# Runaway threshold for fluorocarbon build-up

Dear colleague,

Your etch stop on silicon nitride can be reduced to a competition between lengths. Let $d_n$ be the fluorocarbon thickness after deposition and before activation in cycle $n$. Activation can remove $r(d)=s+c\,e^{-d/L}$, where $c$ is the substrate-assisted part, and each cycle deposits $D$:

$$d_{n+1}=D+\max[0,\;d_n-r(d_n)].$$

I take $s,c,L>0$, the same in every cycle, and count nitride as etched only when the film clears.

**Threshold.** For $D>s$, setting $r(d^*)=D$ gives

$$d^*=L\ln\frac{c}{D-s}.$$

If $d^*>D$, this is a fixed point. A small deviation is multiplied by $1+(D-s)/L>1$ per cycle, so it is unstable. Since $r$ falls with $d$, thinner films shrink until they clear, and thicker ones grow without bound. If $d^*<D$, even a clean surface runs away. For $D\le s$, every film clears.

**Scaling.** Four lengths leave three ratios. The critical dose $D_c$, where $d^*=D$, obeys $D_c-s=c\,e^{-D_c/L}$. With $y=(D_c-s)/L$,

$$y\,e^y=g\equiv\frac cL e^{-s/L},\qquad D_c=s+L\,W(g),$$

where $W$ is the principal Lambert function.

**Limits of $D_c$.** Each row varies one parameter and fixes the other two; $w=W(c/L)$.

| | Small | Large | Crossover |
|---|---|---|---|
| $c$ | $s+Lg(1-g)$ | $L[\ln(c/L)-\ln\ln g]$ | $L\,e^{1+s/L}$ |
| $s$ | $Lw+s/(1+w)$ | $s+Lg(1-g)$ | $\tfrac L2W(2c/L)$ |
| $L$ | $s+Lg(1-g)$ | $(s+c)(1-c/L)$ | $(s+c/2)/\ln2$ |

- For $g\to0$, iterating $y=g\,e^{-y}$ gives $y=g-g^2+\dots$. At large $L$, expand $e^{-s/L}$ as well.
- For $g\to\infty$, insert $y\approx\ln g$ into $y=\ln g-\ln y$.
- For small $s$, differentiating the threshold condition gives $dD_c/ds=1/(1+y)$.

The crossovers are defined by $d\ln y/d\ln c=1/(1+y)=1/2$, by $s=D_c-s$, and by $D_c-s=c/2$, respectively.

**Limits in $D$.** Write $\varepsilon=D-s$. The safety margin is $d^*-D=L\ln(c/\varepsilon)-s-\varepsilon$. It diverges logarithmically as $\varepsilon\to0^+$, with correction $-\varepsilon$. Near $D_c$ it becomes $(1+1/y)(D_c-D)$. The crossover to runaway from a clean surface is $D_c$. For $D\gg L$ and $D>D_c$, the first-cycle growth is $D-s$, with correction $-c\,e^{-D/L}$.

**Numbers.** These are for a model nitride, with assumed $L=$ 0.5 nm, $s=$ 0.1 nm and $c=$ 0.6 nm. A comparison surface differs only in its assumed $c=$ 1.2 nm.

| | Nitride | Comparison |
|---|---|---|
| $D_c$ (nm) | 0.380 | 0.522 |
| $d^*$ (nm) at $D=$ 0.3 nm | 0.549 | 0.896 |
| $d^*$ (nm) at $D=$ 0.45 nm | 0.269 | 0.616 |

The nitride crossovers are $c=$ 1.66 nm, $s=$ 0.235 nm and $L=$ 0.577 nm; the model lies below all three.

At the lower dose both initially clean surfaces keep clearing. At the higher dose $d^*<D$ on nitride alone: it stops etching while the comparison surface continues. The smaller $c$ thus opens a selective window between the two values of $D_c$.

The threshold thickness $d^*=L\ln[c/(D-s)]$ is plotted below against the deposited thickness $D$ for nitride ($c=$ 0.6 nm) and the comparison surface ($c=$ 1.2 nm), with $L=$ 0.5 nm and $s=$ 0.1 nm held fixed. Each curve falls with $D$ and crosses the line $d^*=D$ at its own $D_c$. Between the two crossings the nitride curve lies below the line and the comparison curve still above it, which is the selective window.

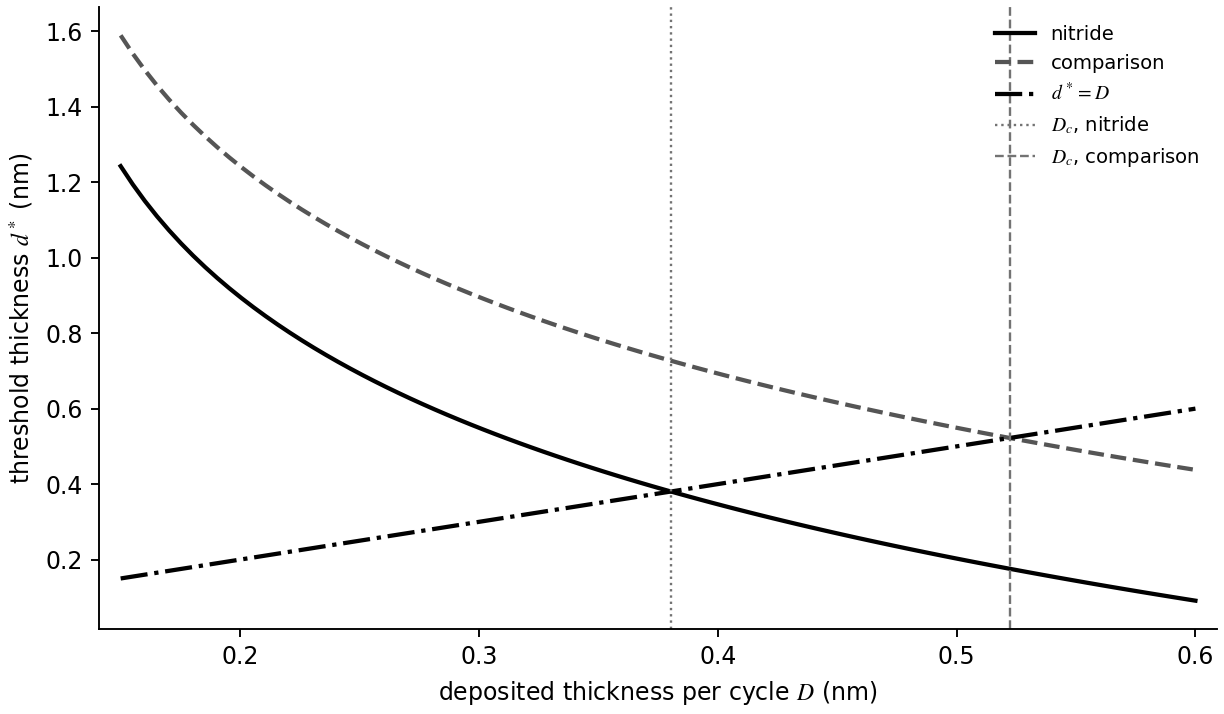

